## Appendix: Kinetic dominance in Fourier acceleration

**Premises.** In Hartree atomic units the orbitals follow the Car–Parrinello Lagrangian

$$L=\sum_i\langle\dot\psi_i|\mu|\dot\psi_i\rangle-f\sum_i\langle\psi_i|H|\psi_i\rangle+\sum_{ij}\Lambda_{ij}\left(\langle\psi_i|S|\psi_j\rangle-\delta_{ij}\right),$$

with common occupation $f$, ultrasoft overlap operator $S$ and Lagrange multipliers $\Lambda_{ij}$. The ions are fixed, and $H=T+V$, the kinetic plus potential operator, is frozen at the ground state, where $H\psi_i=\varepsilon_iS\psi_i$. The fictitious mass is diagonal in plane waves, whose kinetic energy $K=G^2/2\le E_{\rm cut}$ is treated as continuous:

$$\mu(K)=\mu_0\max(1,K/E_p),\qquad 0<E_p<E_{\rm cut}.$$

The slow modes are taken to have no weight above $E_p$, so their frequencies are unchanged and time steps are compared at equal $\mu_0$.

Displacements $x_i$ that preserve orthonormality raise the energy by $f\sum_i\langle x_i|H-\varepsilon_iS|x_i\rangle$. The squared frequencies of small oscillations are therefore the stationary values of

$$\omega^2=f\,\frac{\sum_i\langle x_i|T+W_i|x_i\rangle}{\sum_i\langle x_i|\mu|x_i\rangle},\qquad W_i=V-\varepsilon_iS.\tag{1}$$

A Verlet step $\delta t$ multiplies a mode by $z$, where $z+1/z=2-\omega^2\delta t^2$, so stability requires $\delta t<2/\omega_{\max}$.

**Where the assumption enters.** Treat the fast modes as unconstrained plane waves. Kinetic dominance is the assumption $W_i=0$ for these modes, which turns Eq. (1) into $\omega^2=fK/\mu(K)$. A uniform mass $\mu_0$ gives $\omega_{\max}^2=fE_{\rm cut}/\mu_0$, whereas $\mu(K)$ puts all modes above $E_p$ on the plateau $\omega^2=fE_p/\mu_0$. The step limit grows by the factor

$$R_0=\sqrt{E_{\rm cut}/E_p}.$$

**First correction.** Keep the plane waves, but let them feel a constant $W_i=\Delta>0$, which models an occupied level lying $\Delta$ below the potential. Then

$$\omega^2(K)=\frac{f}{\mu_0}\begin{cases}K+\Delta,&K\le E_p,\\ E_p\,(1+\Delta/K),&K>E_p.\end{cases}$$

The frequency rises up to $K=E_p$ and falls beyond it. The plateau thus becomes a peak, with $\omega_{\max}^2=f(E_p+\Delta)/\mu_0$. The uniform mass gives $f(E_{\rm cut}+\Delta)/\mu_0$, so the gain is

$$R=\sqrt{\frac{E_{\rm cut}+\Delta}{E_p+\Delta}}=R_0\left[1-\frac{\Delta}{2}\left(\frac1{E_p}-\frac1{E_{\rm cut}}\right)+O\!\left(\frac{\Delta^2}{E_p^2}\right)\right].\tag{2}$$

The correction lowers the gain. Its expansion parameter is $\Delta/E_p$, so raising the cutoff does not remove it.

The corrected step limit extends beyond constant $W_i$. Since $K+\Delta\le(E_p+\Delta)\,\mu(K)/\mu_0$ for every $K$, Eq. (1) gives $\omega^2\le f(E_p+\Delta)/\mu_0$ whenever no eigenvalue of any $W_i$ exceeds $\Delta$. This bound also holds with the constraints, which restrict the admissible $x_i$.

**Size.** Consider a model of SiO₂ glass with ultrasoft pseudopotentials, $E_{\rm cut}$ = 25 Ry and $f$ = 2. Assume $E_p$ = 4 Ry, $\Delta$ = 1 Ry and $\mu_0$ = 400 atomic units, with 1 Ry equal to 1/2 hartree. The following values belong to this model.

| Quantity | $W_i=0$ | $W_i=\Delta$ |
|---|---|---|
| Step limit with uniform mass (fs) | 0.194 | 0.190 |
| Step limit with $\mu(K)$ (fs) | 0.484 | 0.433 |
| Gain | 2.50 | 2.28 |

The first-order term of Eq. (2) lowers the gain by 10.5%, and the full square root lowers it by 8.8%. A step at the uncorrected limit $2\sqrt{\mu_0/(fE_p)}$ has $\omega_{\max}^2\delta t^2=4(1+\Delta/E_p)$ and is unstable. The mode at $K=E_p$ then grows by

$$|z|=\left(\sqrt{1+\Delta/E_p}+\sqrt{\Delta/E_p}\right)^2,$$

a factor of 2.62 per step.

Kinetic dominance, $W_i=0$, is compared with $W_i=\Delta$ in the plot of the frequency $\omega(K)$ for both masses, at $E_p$ = 4 Ry, $\Delta$ = 1 Ry, $\mu_0$ = 400 atomic units and $f$ = 2. With the uniform mass the highest frequency lies at the cutoff, where $\Delta$ barely changes it. With $\mu(K)$ the plateau at 4.13 fs⁻¹ becomes a peak of 4.62 fs⁻¹ at $K=E_p$, and every mode that rises above the plateau is unstable at the uncorrected step limit.

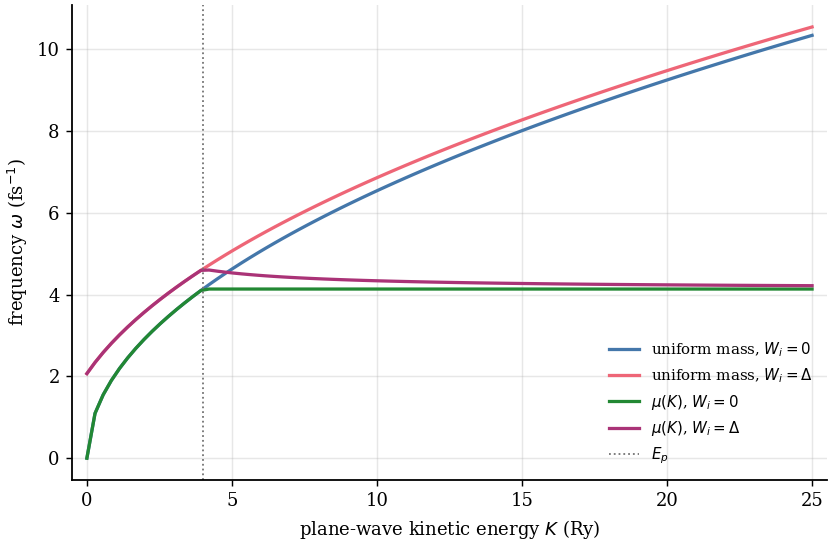

